\textbf{Question.} I excite barium from its $^1S$ ground state to $6\,^1P$ with 20 eV electrons. The decay photon, emitted normal to the scattering plane, is detected in coincidence with electrons scattered through $5^\circ$. Which way, and how far, do the Stokes parameters and the charge cloud move if I double the energy, increase the angle or switch to positrons? What would a phase between the amplitudes do, or moving the electron detector across the beam?

\medskip
\textbf{Answer.} Take an infinitely heavy model atom with an even $^1S$ ground state and an odd $^1P$ level at an assumed excitation energy $\Delta=2.2$ eV; all numbers below are this model's. Assume nonrelativistic motion, spin-independent forces, no nuclear spin, no external field, and electric-dipole decay without cascades or reabsorption. In right-handed axes the beam runs along $z$, the projectile is deflected by $\theta$ towards $+x$, and the detected light travels along $+y$.

\medskip
\textbf{State and light.} A singlet target has one spin channel, so a given angle prepares a pure state $\sum_m f_m|m\rangle$, with $|0\rangle=|z\rangle$ and $|\pm1\rangle=\mp(|x\rangle\pm i|y\rangle)/\sqrt2$. Reflection symmetry in the scattering plane excludes $|y\rangle$, so $f_{-1}=-f_1$. Put $\sigma=|f_0|^2+2|f_1|^2$, $\lambda=|f_0|^2/\sigma$ and $\chi=\arg(f_1/f_0)$. Up to a common phase, the normalised state is
\begin{equation}
a_z|z\rangle+a_x|x\rangle,\qquad a_z=\sqrt\lambda,\qquad a_x=-\sqrt{1-\lambda}\,e^{i\chi}.
\end{equation}
The emitted field is proportional to $\mathrm{Re}(\mathbf a\,e^{-i\omega t})$, and the cloud is the angular density $|\mathbf a\cdot\hat{\mathbf r}|^2$. With $\varphi$ measured from $z$ towards $x$, the intensity behind a polariser and the in-plane cloud therefore share one profile,
\begin{equation}
I(\varphi)=|a_z\cos\varphi+a_x\sin\varphi|^2=\tfrac12\left(1+P_1\cos2\varphi+P_2\sin2\varphi\right).
\end{equation}
The helicity intensities $I_\pm=|a_z\mp ia_x|^2/2$ are also the populations of $L_y=\pm\hbar$. Defining $P_3=I_--I_+$ and $L_\perp=\langle L_y\rangle/\hbar$ gives
\begin{equation}\label{stokes}
\begin{aligned}
P_1&=2\lambda-1,\\
P_2&=-2\sqrt{\lambda(1-\lambda)}\cos\chi,\\
P_3&=2\sqrt{\lambda(1-\lambda)}\sin\chi=-L_\perp ,
\end{aligned}
\end{equation}
so $P_1^2+P_2^2+P_3^2=1$. The cloud's long axis lies at $\varphi=\gamma$, where
\begin{equation}\label{axis}
P_1+iP_2=P_\ell\,e^{2i\gamma},\qquad P_\ell=\sqrt{1-L_\perp^2}.
\end{equation}
This gives $\tan2\gamma=P_2/P_1$ and fixes the quadrant. The ratio of minimum to maximum in-plane density is $(1-P_\ell)/(1+P_\ell)$.

\medskip
\textbf{Reference case.} Adopt the first Born approximation without exchange. For projectile charge $Z_pe$ and momentum transfer $\hbar\mathbf q=\hbar(\mathbf k_i-\mathbf k_f)$,
\begin{equation}\label{born}
f_m\propto\frac{Z_p}{q^2}\,\langle m|\sum_n e^{i\mathbf q\cdot\mathbf r_n}|{}^1S\rangle ,
\end{equation}
summed over the atomic electrons. The operator and the ground state are invariant under rotation about $\mathbf q$, so the excited state is too: $\mathbf a=\hat{\mathbf q}$. At incident energy $E$ and $0<\theta<180^\circ$, with $\rho=k_f/k_i=\sqrt{1-\Delta/E}$,
\begin{equation}\label{tilt}
\tan\gamma=\frac{q_x}{q_z}=-\frac{\rho\sin\theta}{1-\rho\cos\theta},\qquad \lambda=\cos^2\gamma,\qquad \chi=0 .
\end{equation}
Hence $L_\perp=0$, $P_1=\cos2\gamma$ and $P_2=\sin2\gamma$. Your setting gives $\gamma=-53.8^\circ$, on the opposite side of the beam from the scattered electron.

\medskip
\textbf{1. Double the energy.} A faster electron loses a smaller fraction of its momentum, so $\mathbf q$ turns away from the beam. For $\theta^2\ll\Delta/E\ll1$, with $\theta$ in radians, Eq.~\eqref{tilt} reduces to $\tan|\gamma|\simeq2E\theta/\Delta$, so expect the tangent to about double. Since $|\gamma|$ already exceeds $45^\circ$, $P_1$ must become more negative and $|P_2|$ must shrink.

At 40 eV, Eq.~\eqref{tilt} multiplies the tangent by 1.96 and changes $\gamma$ by $-15.8^\circ$.

\medskip
\textbf{2. Increase the angle.} Doubling $\theta$ less than doubles $|q_x|$ and also raises $q_z$, so the tangent grows by less than a factor of two. The growth must also reverse: the tip of $\mathbf k_f$ runs on a circle, the tip of $\mathbf k_i$ lies outside it, and the tilt peaks when $\mathbf q$ is tangent to that circle. Differentiation gives
\begin{equation}
\frac{\partial|\gamma|}{\partial\theta}=\frac{\rho(\cos\theta-\rho)}{1+\rho^2-2\rho\cos\theta}.
\end{equation}
At $10^\circ$ the tangent has grown by a factor of 1.69. The peak is $|\gamma|=\arcsin\rho=70.6^\circ$ at $\theta=\arccos\rho=19.4^\circ$, and by $60^\circ$ the tilt has fallen back to $57.1^\circ$.

The plot below shows the tilt $|\gamma|$ from Eq.~\eqref{tilt} against $\theta$ at 20 and 40 eV, with $\Delta=2.2$ eV held fixed. Your setting of $5^\circ$ lies on the steep rise, where more energy or a larger angle turns the cloud further from the beam. Each curve peaks where it crosses the line $|\gamma|=90^\circ-\theta$, and doubling the energy moves the peak to a smaller angle, $\theta=13.6^\circ$, and raises it to $76.4^\circ$.

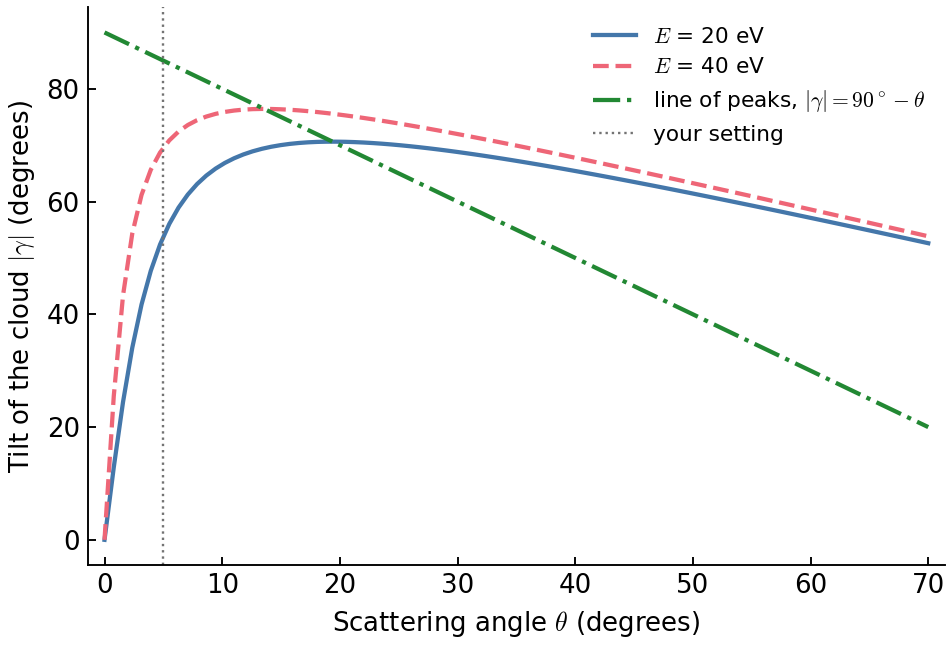

\medskip
\textbf{3. Use positrons.} Reversing $Z_p$ in Eq.~\eqref{born} multiplies every amplitude by $-1$. This cancels in $\lambda$ and $\chi$, so the first Born effect is zero.

\medskip
\textbf{4. Add a phase.} Leave the Born approximation by making $\chi$ small and positive at fixed $\lambda$. The sine in Eq.~\eqref{stokes} responds in first order and the cosine in second, so circular polarisation appears before the axis turns. Expanding Eqs.~\eqref{stokes} and \eqref{axis} about the reference values, marked $(0)$, gives
\begin{equation}
L_\perp\simeq P_2^{(0)}\chi,\qquad \delta\gamma\simeq-\tfrac14P_1^{(0)}P_2^{(0)}\chi^2 .
\end{equation}
Both reference values are negative, so $L_\perp$ and $\delta\gamma$ are negative. For an assumed $\chi=30^\circ$ these estimates are $-0.499$ and $-1.13^\circ$; the unexpanded equations give $-0.477$ and $-1.26^\circ$. The cloud's in-plane node fills in, its minimum-to-maximum ratio rising from zero to 0.064.

\medskip
\textbf{5. Move the electron detector to $-\theta$.} This rotates the collision by $180^\circ$ about the beam, so $a_x\to-a_x$ and $\chi\to\chi+180^\circ$, whatever the collision dynamics. With the photon detector fixed, $P_1$ is unchanged, while $P_2$, $P_3$ and $\gamma$ reverse sign.

\medskip
Equations~\eqref{stokes}, \eqref{axis} and \eqref{tilt} give these values:

\begin{center}
\begin{tabular}{lrrrr}
Case & $\gamma$ (degrees) & $P_1$ & $P_2$ & $P_3=-L_\perp$\\
\hline
Reference & $-53.8$ & $-0.302$ & $-0.953$ & $0$\\
$E=40$ eV & $-69.6$ & $-0.756$ & $-0.655$ & $0$\\
$\theta=10^\circ$ & $-66.6$ & $-0.684$ & $-0.729$ & $0$\\
$\theta=60^\circ$ & $-57.1$ & $-0.410$ & $-0.912$ & $0$\\
Positrons & $-53.8$ & $-0.302$ & $-0.953$ & $0$\\
$\chi=30^\circ$ & $-55.1$ & $-0.302$ & $-0.826$ & $0.477$\\
Previous row, detector at $-\theta$ & $55.1$ & $-0.302$ & $0.826$ & $-0.477$\\
\end{tabular}
\end{center}